\textbf{Student:} Take light in a uniaxial crystal, polarised with its electric field either along the $c$ axis or normal to it. Why do we need three spectra, $\alpha$, $\sigma$ and $\pi$, instead of two?

\textbf{Lecturer:} Because an ion also couples to the magnetic field and to the electric field gradient. Take identical, aligned dopant ions with an odd number of electrons, on $S_4$ sites of a model uniaxial semiconductor. The host is transparent and nonmagnetic, with ordinary and extraordinary indices $n_o$ and $n_e$. The ions feel the macroscopic wave, there is no static magnetic field, and each starts in its ground Kramers doublet $g$. In SI units and to first order in $\mathbf k$, the wave $E_0\hat{\mathbf e}\,e^{i(\mathbf k\cdot\mathbf x-\omega t)}$ couples through
\begin{equation}
H'=-E_0\Big[\mathbf d\cdot\hat{\mathbf e}+\frac{n}{c_0}\,\mathbf m\cdot(\hat{\mathbf k}\times\hat{\mathbf e})+\frac{in\omega}{2c_0}\,\hat{\mathbf k}\cdot Q\cdot\hat{\mathbf e}\Big].
\label{eq:coupling}
\end{equation}
Here $c_0$ is the vacuum speed of light and $Q$ is the symmetric tensor of second moments of the charge. The terms are electric dipole (E1), magnetic dipole (M1) and electric quadrupole (E2). Put $z$ along $c$, which is also the site axis, and define $\hat{\mathbf r}=(\cos\varphi,\sin\varphi,0)$ and $\hat{\mathbf t}=(-\sin\varphi,\cos\varphi,0)$. The three geometries select these operators:
\begin{equation}
\begin{array}{c|cc|ccc}
 & \hat{\mathbf k} & \hat{\mathbf e} & \mathrm{E1} & \mathrm{M1} & \mathrm{E2}\\ \hline
\alpha & \hat{\mathbf z} & \hat{\mathbf r} & d_r & m_t & Q_{zr}\\
\sigma & \hat{\mathbf r} & \hat{\mathbf t} & d_t & m_z & Q_{rt}\\
\pi & \hat{\mathbf r} & \hat{\mathbf z} & d_z & -m_t & Q_{rz}
\end{array}
\label{eq:geometry}
\end{equation}

\textbf{Student:} But $\pi$ travels with $n_e$ and the other two with $n_o$. That spoils the comparison.

\textbf{Lecturer:} So we remove the index. For an operator $O$ and a final doublet $f$, define the strength
\begin{equation}
I=\frac12\sum_{s,s'=\pm}\big|\langle f_{s'}|O|g_s\rangle\big|^2 .
\label{eq:strength}
\end{equation}
Divide the golden-rule rate by the flux, which is proportional to $n|E_0|^2$. The integrated absorption of a given line is then proportional to $I/n$ for E1 and to $nI$ for M1 and E2. We compare the strengths $I$.

\textbf{Student:} Show me on something I can diagonalise.

\textbf{Lecturer:} The site group is generated by $S$, a rotation by $+90^\circ$ about $z$ followed by inversion. An odd electron number gives $S^4=-1$, so the eigenvalues are $e^{-i\pi\mu/2}$, with $\mu=\pm\frac12,\pm\frac32$ modulo 4. These are the characters of $S$ in the four double-valued representations. Time reversal pairs $\mu$ with $-\mu$, so a doublet carries one of two labels, which I call $\Gamma_{1/2}$ and $\Gamma_{3/2}$.

One line to each label requires three doublets, hence at least six states. Take a $J=\frac52$ manifold with states $|M\rangle$, dimensionless $\mathbf J$ and $S=e^{-i\pi J_z/2}$. With $D>0$ and $V\ge0$, let
\begin{equation}
H=-D\Big(J_z^2-\frac14\Big)-\frac{V}{24\sqrt5}\big(J_+^4+J_-^4\big).
\end{equation}
The successive elements of $J_+$ are $\sqrt5,\sqrt8,3,\sqrt8,\sqrt5$. Thus $H$ couples $|\pm\frac52\rangle$, at $-6D$, to $|\mp\frac32\rangle$, at $-2D$, with element $-V$. Put $W=\sqrt{4D^2+V^2}$, $\tan2\theta=V/2D$, $u=\cos\theta$ and $v=\sin\theta$, with $0\le\theta<45^\circ$. The states, energies and labels are
\begin{equation}
\begin{array}{lcc}
|g_\pm\rangle=u|\pm\tfrac52\rangle+v|\mp\tfrac32\rangle, & -4D-W, & \Gamma_{3/2},\\
|a_\pm\rangle=-v|\pm\tfrac52\rangle+u|\mp\tfrac32\rangle, & -4D+W, & \Gamma_{3/2},\\
|b_\pm\rangle=|\pm\tfrac12\rangle, & 0, & \Gamma_{1/2}.
\end{array}
\end{equation}
The assumed values $D=2$ meV and $V=3$ meV give $\theta=18.4^\circ$. Line $a$ ($g\to a$) lies at $2W=10$ meV, and line $b$ ($g\to b$) at $4D+W=13$ meV.

\textbf{Student:} States of one parity have no electric-dipole elements between them. You have lost E1.

\textbf{Lecturer:} $S_4$ lacks inversion, so the states need not have definite parity. With $T_{ij}=J_iJ_j+J_jJ_i$ and real constants $p$, $m_0$ and $q$, the model postulates the effective operators
\begin{equation}
\mathbf d=p\,(T_{yz},T_{zx},T_{xy}),\qquad \mathbf m=m_0\mathbf J,\qquad Q_{ij}=q\,T_{ij}.
\end{equation}
Since $S$ sends $(J_x,J_y,J_z)$ to $(J_y,-J_x,J_z)$, it sends $\mathbf d$ to $(-d_y,d_x,-d_z)$, as a polar vector requires.

Using $T_{rt}=(e^{-2i\varphi}J_+^2-e^{2i\varphi}J_-^2)/2i$, we find these nonzero elements from $g_+$ to the excited doublets:
\begin{equation}
\begin{aligned}
\langle a_-|J_x|g_+\rangle&=\tfrac{\sqrt5}{2}\cos2\theta, & \langle b_-|J_x|g_+\rangle&=\sqrt2\,v,\\
\langle a_-|T_{xz}|g_+\rangle&=2\sqrt5, & \langle b_-|T_{xz}|g_+\rangle&=-2\sqrt2\,v,\\
\langle a_+|J_z|g_+\rangle&=-2\sin2\theta, & \langle b_+|T_{rt}|g_+\rangle&=i\big(\sqrt{10}\,u\,e^{2i\varphi}-3\sqrt2\,v\,e^{-2i\varphi}\big).
\end{aligned}
\end{equation}
Replacing $x$ by another direction normal to $z$ multiplies the first four by phases, and time reversal gives the same moduli for $g_-$. The squared modulus of the last element is
\begin{equation}
w(\varphi)=10u^2+18v^2-6\sqrt5\,\sin2\theta\,\cos4\varphi .
\end{equation}
In units of $p^2$, $m_0^2$ and $q^2$, with the model's numbers taken at $\varphi=0$, the strengths are
\begin{equation}
\begin{array}{cc|ccc|ccc}
 & & I_\alpha & I_\sigma & I_\pi & I_\alpha & I_\sigma & I_\pi\\ \hline
\mathrm{E1} & a & 20 & 20 & 0 & 20 & 20 & 0\\
\mathrm{E1} & b & 8v^2 & 8v^2 & w(0) & 0.800 & 0.800 & 2.75\\
\mathrm{M1} & a & \tfrac54\cos^22\theta & 4\sin^22\theta & \tfrac54\cos^22\theta & 0.800 & 1.44 & 0.800\\
\mathrm{M1} & b & 2v^2 & 0 & 2v^2 & 0.200 & 0 & 0.200\\
\mathrm{E2} & a & 20 & 0 & 20 & 20 & 0 & 20\\
\mathrm{E2} & b & 8v^2 & w(\varphi) & 8v^2 & 0.800 & 2.75 & 0.800
\end{array}
\label{eq:results}
\end{equation}

\textbf{Student:} The E1 lines have $I_\alpha=I_\sigma$, and the M1 lines have $I_\alpha=I_\pi$. But your quadrupole lines copy the magnetic pattern. Isn't that an accident of six states?

\textbf{Lecturer:} No, read it from \eqref{eq:geometry}. Going from $\alpha$ to $\pi$ interchanges $\hat{\mathbf k}$ and $\hat{\mathbf e}$. That reverses the sign of the M1 operator and leaves the symmetric E2 operator unchanged, so neither strength changes. For E1, $S$ maps each doublet onto itself, so \eqref{eq:strength} is the same for $O$ and $SOS^\dagger$, and $Sd_rS^\dagger=-d_t$. For any pair of doublets on this site, therefore,
\begin{equation}
\mathrm{E1}:\ I_\alpha=I_\sigma,\qquad \mathrm{M1}\ \text{or}\ \mathrm{E2}:\ I_\alpha=I_\pi .
\label{eq:test}
\end{equation}
The azimuth does not enter these equalities. Each strength in them is a quadratic form in $\cos\varphi$ and $\sin\varphi$ that is invariant under a quarter turn, and such a form is constant.

\textbf{Student:} That tells me about the operator. I wanted the label of the final state.

\textbf{Lecturer:} Use the remaining spectrum. If $SOS^\dagger=e^{-i\pi\kappa/2}O$, then $O$ changes $\mu$ by $\kappa$ modulo 4. Doublets with the same label offer $\Delta\mu=0,\pm1$, and doublets with different labels offer $\Delta\mu=\pm1,2$. The operators behind \eqref{eq:test} consist of parts with $\kappa=\pm1$, so they allow both cases. But $m_z$ has $\kappa=0$, while $d_z$ and $Q_{rt}$ change sign and have $\kappa=2$. Hence
\begin{equation}
\begin{array}{ll}
\mathrm{E1}\ \text{with}\ I_\pi\ne0: & \text{the label changes},\\
\mathrm{M1}\ \text{with}\ I_\sigma\ne0: & \text{the label is kept},\\
\mathrm{E2}\ \text{with}\ I_\sigma\ne0: & \text{the label changes}.
\end{array}
\label{eq:labels}
\end{equation}
The three vanishing strengths in \eqref{eq:results} are the three forbidden cases. Given the ground label $\Gamma_{3/2}$, the E1 $\pi$ component identifies $b$ as $\Gamma_{1/2}$, and the M1 $\sigma$ component identifies $a$ as $\Gamma_{3/2}$. A missing component is weaker evidence: at $V=0$ that allowed $\sigma$ component vanishes too.

\textbf{Student:} Then I can still go wrong. M1 line $a$ and E2 line $b$ both have $I_\alpha=I_\pi$ and a nonzero $\sigma$ component, yet their labels differ.

\textbf{Lecturer:} Rotate the crystal about $c$ while recording $\sigma$. The operator $m_z$ does not depend on $\varphi$, whereas
\begin{equation}
Q_{rt}=Q_{xy}\cos2\varphi-\tfrac12(Q_{xx}-Q_{yy})\sin2\varphi
\end{equation}
allows a modulation of the strength with period $90^\circ$. Between $\varphi=0$ and $45^\circ$, E2 line $b$ rises from 2.75 to 18.8, while M1 line $a$ stays at 1.44. A modulation thus excludes pure M1. Its absence does not exclude E2, since $w$ is constant at $V=0$.

When can a rotation about $c$ tell E2 from M1? The plot shows $I_\sigma$ against $\varphi$ at $D=2$ meV and $V=3$ meV, in units of $q^2$ for E2 line $b$ and of $m_0^2$ for M1 line $a$, together with the E2 line at $V=0$. Only the E2 line with $V\ne0$ oscillates, once every quarter turn; at $V=0$ it is as flat as the M1 line.

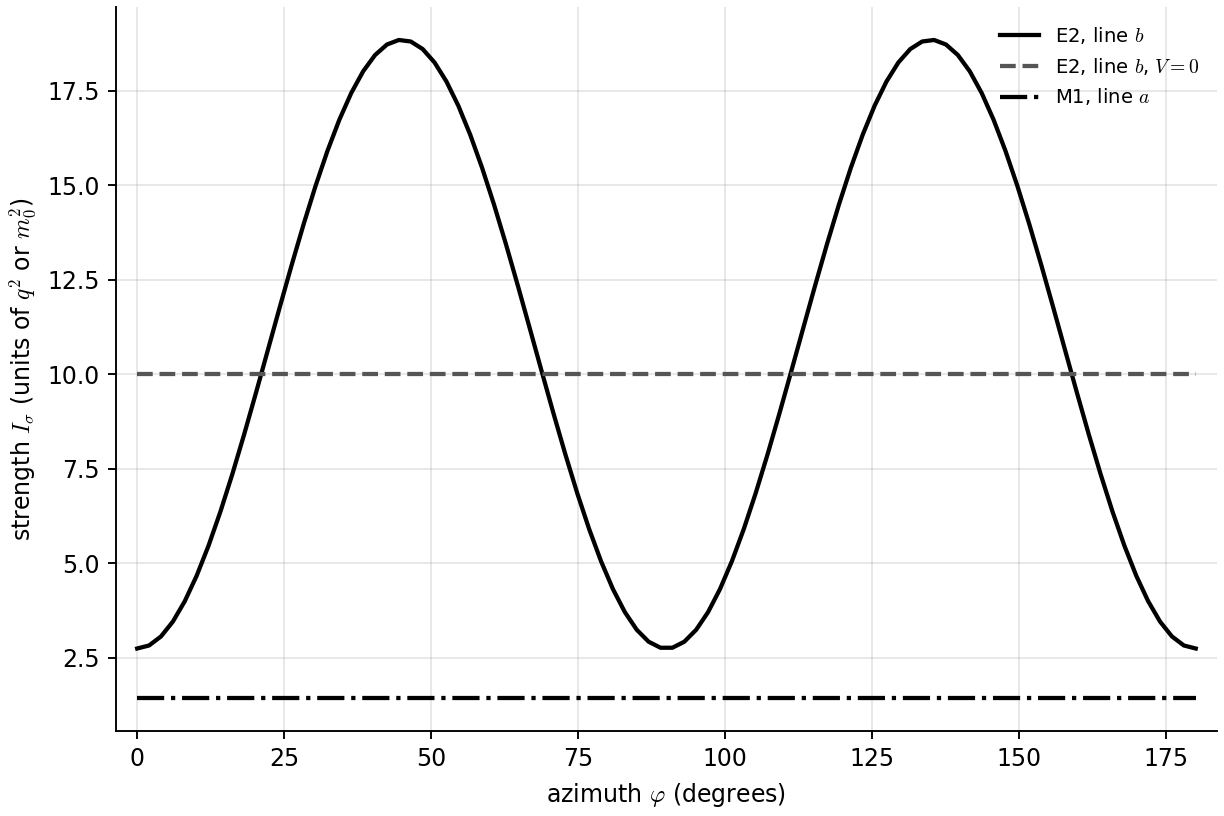

\textbf{Student:} And if $\alpha$ matches neither of the others?

\textbf{Lecturer:} Then more than one term of \eqref{eq:coupling} contributes. Give line $b$ both M1 and E2 character, with $p=0$ and an assumed ratio $\rho=\omega q/2m_0=0.25$. At $\varphi=0$ the operators, in units of $m_0$, are $J_y+i\rho T_{xz}$ for $\alpha$, $J_z+i\rho T_{xy}$ for $\sigma$ and $-J_y+i\rho T_{xz}$ for $\pi$. Since $\langle b_-|J_y|g_+\rangle=-i\sqrt2\,v$, the amplitudes add in $\alpha$ and subtract in $\pi$:
\begin{equation}
\begin{aligned}
I_\alpha&=2v^2(1+2\rho)^2=0.450,\\
I_\sigma&=\rho^2w(0)=0.172,\\
I_\pi&=2v^2(1-2\rho)^2=0.0500.
\end{aligned}
\end{equation}

\textbf{Student:} So I must first assume that one multipole carries the line.

\textbf{Lecturer:} Yes. Under that premise $I_\alpha=I_\sigma\ne I_\pi$ means E1, and $I_\alpha=I_\pi\ne I_\sigma$ means M1 or E2, with a modulated $\sigma$ strength selecting E2. Once the multipole and the ground label are known, a nonzero component listed in \eqref{eq:labels} fixes the final label.